# Equivariant Hamiltonian blocks and their Slater–Koster limit

## Premises

I want the general form that symmetry allows a learned tight-binding block, and what remains of it when the bond vector is the sole geometric input. I start from three premises.

1. A configuration $X$ lists the species and positions $\mathbf r_i$ of the atoms. The one-electron Hamiltonian $\hat H[X]$ is spinless, Hermitian and real (it commutes with complex conjugation), and it contains no external field.
2. $\hat H[X]$ is unchanged by relabelling like atoms, and it moves with the atoms under translations and under each $g\in O(3)$. With $(U_g\psi)(\mathbf r)=\psi(g^{-1}\mathbf r)$, this means $\hat H[gX]=U_g\hat H[X]U_g^\dagger$.
3. Each orbital $\phi_{ilm}$ is a real radial function, fixed by species and shell, times a Condon–Shortley harmonic $Y_{lm}$. It is centred on atom $i$ and referred to fixed laboratory axes.

The block between a shell $l_1$ on atom $i$ and a shell $l_2$ on atom $j$ is

$$H^{ij}_{m_1m_2}=\langle\phi_{il_1m_1}|\hat H|\phi_{jl_2m_2}\rangle .$$

The superscript $ji$ means that atoms and shells are both exchanged. I define the unitary matrices $D^l$ by $U_gY_{lm}=\sum_{m'}Y_{lm'}D^l_{m'm}(g)$. Writing $g=\lambda R$, with $R$ a proper rotation and $\lambda=\pm1$, I have $D^l(g)=\lambda^lD^l(R)$, because $Y_{lm}$ has parity $(-1)^l$.

## The transformation law

$U_g$ carries an orbital to the transformed site and mixes its $m$ components:

$$U_g\phi_{ilm}[X]=\sum_{m'}\phi_{ilm'}[gX]\,D^l_{m'm}(g).$$

I insert $U_g^\dagger U_g$ on both sides of $\hat H[X]$ in the matrix element and use premise 2. This gives $H^{ij}(X)=D^{l_1\dagger}H^{ij}(gX)D^{l_2}$, or

$$H^{ij}(gX)=D^{l_1}(g)\,H^{ij}(X)\,D^{l_2}(g)^\dagger . \tag{1}$$

I call a learned block equivariant if it obeys (1) for all values of its parameters.

## Splitting the block into tensors

To put the two indices on the same footing I conjugate the second orbital. Since $Y_{lm}^*=(-1)^mY_{l,-m}$,

$$B^{ij}_{m_1m_2}\equiv\int\phi_{il_1m_1}^*\,\hat H\,\phi_{jl_2m_2}^*\,d^3r=(-1)^{m_2}H^{ij}_{m_1,-m_2}.$$

Conjugated orbitals transform with $D^*$, so (1) becomes $B(gX)=D^{l_1}B(X)(D^{l_2})^T$. The entries of $B$ therefore carry the product representation $D^{l_1}\otimes D^{l_2}$.

The Clebsch–Gordan coefficients $C^{LM}_{m_1m_2}=\langle l_1m_1;l_2m_2|LM\rangle$ form a real orthogonal matrix, with $L=|l_1-l_2|,\dots,l_1+l_2$. I can thus define, and invert,

$$h^{ij}_{LM}=\sum_{m_1m_2}C^{LM}_{m_1m_2}B^{ij}_{m_1m_2},\qquad B^{ij}_{m_1m_2}=\sum_{LM}C^{LM}_{m_1m_2}h^{ij}_{LM}. \tag{2}$$

For proper rotations the Clebsch–Gordan theorem states

$$\sum_{m_1m_2}C^{LM}_{m_1m_2}D^{l_1}_{m_1m_1'}D^{l_2}_{m_2m_2'}=\sum_{M'}D^L_{MM'}C^{LM'}_{m_1'm_2'}.$$

Inversion contributes $\lambda^{l_1}\lambda^{l_2}$, whatever the value of $L$. Hence

$$h^{ij}_{LM}(gX)=\lambda^{l_1+l_2}\sum_{M'}D^L_{MM'}(R)\,h^{ij}_{LM'}(X). \tag{3}$$

The block contains one tensor of each allowed rank $L$, and all of them have parity $(-1)^{l_1+l_2}$.

## Hermiticity and reality

For a real Hermitian operator, $\int\psi\,\hat H\chi\,d^3r=\int\chi\,\hat H\psi\,d^3r$, so $B^{ji}_{m_2m_1}=B^{ij}_{m_1m_2}$. Swapping the two pairs $(l,m)$ in a Clebsch–Gordan coefficient multiplies it by $\eta_L=(-1)^{l_1+l_2-L}$. Equation (2) then gives the exchange rule

$$h^{ji}_{LM}=(-1)^{l_1+l_2-L}\,h^{ij}_{LM}. \tag{4}$$

For the on-site block of a shell with itself, the two sides refer to the same tensor, so its odd ranks vanish.

Reality of $\hat H$ also gives $B_{m_1m_2}^*=(-1)^{m_1+m_2}B_{-m_1,-m_2}$. Reversing all projections in a coefficient produces the same factor $\eta_L$, so $h_{LM}^*=\eta_L(-1)^Mh_{L,-M}$. Each tensor therefore holds $2L+1$ real numbers.

Because (2) is invertible, these conditions are also sufficient. If a model outputs tensors $y^{ij}_{LM}$ that obey (3) and the reality condition, then $h^{ij}_{LM}=\tfrac12(y^{ij}_{LM}+\eta_Ly^{ji}_{LM})$ obeys (4) as well, and (2) assembles an equivariant Hermitian matrix from it.

## The two-centre limit

I now add the premise that, for given species and shells, the block depends on $\mathbf d=\mathbf r_j-\mathbf r_i=d\,\mathbf n\neq0$ alone. Any $g$ that fixes $\mathbf d$ must then leave the tensors unchanged. I first take $\mathbf n=\hat{\mathbf z}$.

- A rotation by $\gamma$ about $z$ multiplies $h_{LM}$ by $e^{-iM\gamma}$. All components with $M\neq0$ vanish, and I write $f_L(d)$ for $h_{L0}$.
- The reflection $y\to-y$ is inversion times a rotation by $\pi$ about $y$, for which $D^L_{00}=P_L(\cos\pi)=(-1)^L$. Equation (3) gives $f_L=(-1)^{l_1+l_2+L}f_L$, so $f_L=0$ for odd $l_1+l_2+L$.

A rotation taking $\hat{\mathbf z}$ to a general $\mathbf n$ has $D^L_{M0}=\sqrt{4\pi/(2L+1)}\,Y_{LM}^*(\mathbf n)$, so

$$h_{LM}(\mathbf d)=\sqrt{\frac{4\pi}{2L+1}}\;f_L(d)\,Y_{LM}^*(\mathbf n),\qquad l_1+l_2+L\ \text{even}. \tag{5}$$

The reality condition makes $f_L$ real. Conversely, any real $f_L$ in (5) satisfies (3), since the parity $(-1)^L$ of the harmonic equals $(-1)^{l_1+l_2}$. The surviving ranks run from $|l_1-l_2|$ to $l_1+l_2$ in steps of two, so the number of radial functions is

$$\frac{l_1+l_2-|l_1-l_2|}{2}+1=\min(l_1,l_2)+1 .$$

Exchange reverses $\mathbf n$, so (4) and (5) give $f_L^{ji}=(-1)^{l_1+l_2}f_L^{ij}$. The reversed block adds no new functions.

With the bond along $z$, the condition $M=0$ makes $H$ diagonal in $m$. I call its diagonal entries $V_m(d)$, with $|m|\le\min(l_1,l_2)$. Since $B_{m,-m}=(-1)^mV_m$, equation (2) becomes

$$f_L=\sum_m(-1)^mC^{L0}_{m,-m}V_m,\qquad V_m=(-1)^m\sum_LC^{L0}_{m,-m}f_L. \tag{6}$$

All surviving ranks have $\eta_L=1$, so $V_{-m}=V_m$. The values $V_0,V_1,V_2,\dots$ are the Slater–Koster integrals $V_\sigma,V_\pi,V_\delta,\dots$, and (6) maps them one to one onto the $f_L$. **An equivariant model whose sole geometric input is the bond vector is a Slater–Koster model with learned radial functions.**

## The p–p block

I pass to real orbitals through $\phi_{10}=p_z$ and $\phi_{1,\pm1}=\mp(p_x\pm ip_y)/\sqrt2$. In this basis $H$ is a real $3\times3$ matrix, (1) reads $H\to gHg^T$, and exchange is transposition. I split it as

$$H_{\alpha\beta}=t\,\delta_{\alpha\beta}+\epsilon_{\alpha\beta\gamma}a_\gamma+S_{\alpha\beta},\qquad t=\tfrac13\operatorname{tr}H,\qquad a_\gamma=\tfrac12\epsilon_{\alpha\beta\gamma}H_{\alpha\beta},$$

with $S$ symmetric and traceless and repeated Cartesian indices summed. Substitution in (2) identifies the three parts with $L=0,1,2$:

$$h_{00}=-\sqrt3\,t,\qquad h_{10}=-i\sqrt2\,a_z,\qquad h_{20}=\sqrt{3/2}\,S_{zz}.$$

The vector $\mathbf a$ is axial, $\mathbf a\to\det(g)\,g\mathbf a$, and changes sign under exchange, as (3) and (4) require.

In the two-centre limit, (6) gives $f_0=-(V_\sigma+2V_\pi)/\sqrt3$ and $f_2=\sqrt{2/3}\,(V_\sigma-V_\pi)$. Thus $t=(V_\sigma+2V_\pi)/3$, $\mathbf a=0$ and $S=(V_\sigma-V_\pi)(\mathbf n\mathbf n^T-\mathbb 1/3)$, which add up to

$$H_{\rm SK}=V_\sigma\,\mathbf n\mathbf n^T+V_\pi(\mathbb 1-\mathbf n\mathbf n^T). \tag{7}$$

I measure the distance of a general block from this form with the norm $\|H\|^2=\operatorname{tr}(H^TH)$. The two projectors in (7) are orthogonal and have squared norms 1 and 2. Projecting $H$ on them gives

$$\bar V_\sigma=\mathbf n^TH\mathbf n,\qquad \bar V_\pi=\tfrac12(\operatorname{tr}H-\bar V_\sigma).$$

The remainder consists of the antisymmetric part and of $S_\perp=S-(\bar V_\sigma-\bar V_\pi)(\mathbf n\mathbf n^T-\mathbb 1/3)$. These are orthogonal to each other and to both projectors, so

$$\|H-H_{\rm SK}\|^2=2|\mathbf a|^2+\|S_\perp\|^2+(V_\sigma-\bar V_\sigma)^2+2(V_\pi-\bar V_\pi)^2. \tag{8}$$

The first two terms are an error that no choice of radial functions removes.

## Rank one from a third atom

Let the block depend also on an atom $k$ off the bond axis, at $\mathbf q=\mathbf r_k-(\mathbf r_i+\mathbf r_j)/2$. Reflection in the plane of the three atoms fixes them all and reverses the in-plane components of an axial vector. Therefore $\mathbf a$ is parallel to $\mathbf d\times\mathbf q$.

For an explicit model I take an orthonormal basis and give each atom an s orbital of energy $\varepsilon_s$, coupled to the p shells of its nearest neighbours and to nothing else. By (5), a p–s block has a single radial function $w$. The couplings of $i$ and $j$ to $k$ are $w(r_{ik})\mathbf u$ and $w(r_{jk})\mathbf v$, where $\mathbf u$ and $\mathbf v$ are the unit vectors from $i$ and $j$ towards $k$.

At a fixed energy $E$, with $\Delta=\varepsilon_s-E\neq0$, the Schrödinger equation for the s amplitude $c_k$ in terms of the p amplitudes $\mathbf c_j$ is $-\Delta\,c_k=w(r_{jk})\,\mathbf v^T\mathbf c_j+\dots$, where the dots stand for the other neighbours of $k$. Substituting this in the term $w(r_{ik})\,\mathbf u\,c_k$ of the equation for $\mathbf c_i$ gives the effective block

$$H=H_{\rm SK}-\kappa\,\mathbf u\mathbf v^T,\qquad \kappa=\frac{w(r_{ik})\,w(r_{jk})}{\Delta}, \tag{9}$$

where $H_{\rm SK}$ is the direct p–p coupling. With $r_{ik}\mathbf u=\mathbf q+\mathbf d/2$ and $r_{jk}\mathbf v=\mathbf q-\mathbf d/2$, its rank-one part is

$$\mathbf a=-\frac\kappa2\,\mathbf u\times\mathbf v=-\frac{\kappa}{2r_{ik}r_{jk}}\,\mathbf d\times\mathbf q .$$

## Numerical illustration: a model of silicon

I model Si as an undistorted diamond lattice of bond length $b$. Atom $k$ sits at the origin and its neighbours at $b\,\mathbf e_\mu$, with $\sqrt3\,\mathbf e_\mu=(1,1,1)$, $(-1,-1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ for $\mu=1,\dots,4$.

The six permutations of the Cartesian axes map the crystal onto itself and fix the bond along $\mathbf e_1$. By (1), its block has equal diagonal entries and equal off-diagonal entries, which is the form (7). The third-atom contributions to $\mathbf a$ thus cancel for first neighbours.

I therefore take the second neighbours $\mathbf r_i=b\,\mathbf e_2$ and $\mathbf r_j=b\,\mathbf e_1$, for which $\mathbf n=(1,1,0)/\sqrt2$. Their own neighbours lie at $b(\mathbf e_2-\mathbf e_\mu)$ and $b(\mathbf e_1-\mathbf e_\nu)$. These coincide just for $\mu=2$, $\nu=1$, so $k$ is the single shared neighbour and (9) is the whole block. Here $\mathbf u=(\sqrt2\,\mathbf n-\hat{\mathbf z})/\sqrt3$ and $\mathbf v=-(\sqrt2\,\mathbf n+\hat{\mathbf z})/\sqrt3$, so

$$-\kappa\,\mathbf u\mathbf v^T=\frac\kappa3\left[2\,\mathbf n\mathbf n^T-\hat{\mathbf z}\hat{\mathbf z}^T+\sqrt2\,(\mathbf n\hat{\mathbf z}^T-\hat{\mathbf z}\mathbf n^T)\right].$$

With $\boldsymbol\tau=\hat{\mathbf z}\times\mathbf n$ I read off

$$\bar V_\sigma=V_\sigma+\frac{2\kappa}3,\qquad \bar V_\pi=V_\pi-\frac\kappa6,\qquad \mathbf a=\frac\kappa3(1,-1,0),\qquad S_\perp=\frac\kappa6(\boldsymbol\tau\boldsymbol\tau^T-\hat{\mathbf z}\hat{\mathbf z}^T).$$

The minimum of (8) is then $4\kappa^2/9+\kappa^2/18=\kappa^2/2$, of which the $L=1$ part supplies $8/9$.

I assume direct second-neighbour integrals $V_\sigma$ = 0.2 eV and $V_\pi$ = −0.05 eV, a coupling $w(b)$ = 2 eV and a separation $\Delta$ = 10 eV. The numbers that follow belong to this model. They give $\kappa$ = 0.400 eV and this block, in eV:

| | $p_x$ on $j$ | $p_y$ on $j$ | $p_z$ on $j$ |
|---|---|---|---|
| $p_x$ on $i$ | 0.208 | 0.258 | 0.133 |
| $p_y$ on $i$ | 0.258 | 0.208 | 0.133 |
| $p_z$ on $i$ | -0.133 | -0.133 | -0.183 |

The $L=0$ part is $t$ = 0.0778 eV, and the axially symmetric $L=2$ amplitude is $\bar V_\sigma-\bar V_\pi$ = 0.583 eV. Together they correspond to the best-fitting pp$\sigma$ and pp$\pi$ integrals $\bar V_\sigma$ = 0.467 eV and $\bar V_\pi$ = −0.117 eV. The $L=1$ part has $|\mathbf a|=\sqrt2\,\kappa/3$ = 0.189 eV and appears in the table as $H_{xz}=-H_{zx}$. Any equivariant model restricted to the bond vector misses this block by at least $\kappa/\sqrt2$ = 0.283 eV, which is 49.6 % of its norm $\|H\|$ = 0.570 eV.

Minimizing (8) leaves two errors that add in quadrature, $\sqrt2\,|\mathbf a|$ and $\|S_\perp\|$, and I plot them and their total relative to $\|H\|$ against the coupling $w(b)$, at fixed $V_\sigma$ = 0.2 eV, $V_\pi$ = −0.05 eV and $\Delta$ = 10 eV. The total grows as $w^2$ at weak coupling and approaches $1/\sqrt2$, or 70.7 %, once the path through atom $k$ dominates the direct integrals. The $L=1$ part stays close to the total throughout, since it supplies $8/9$ of the squared error at every coupling.

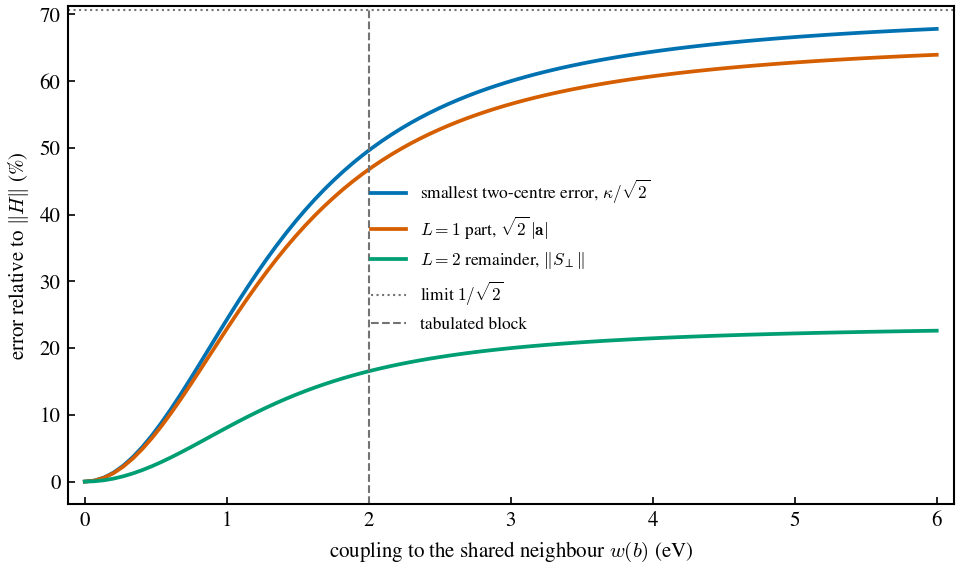

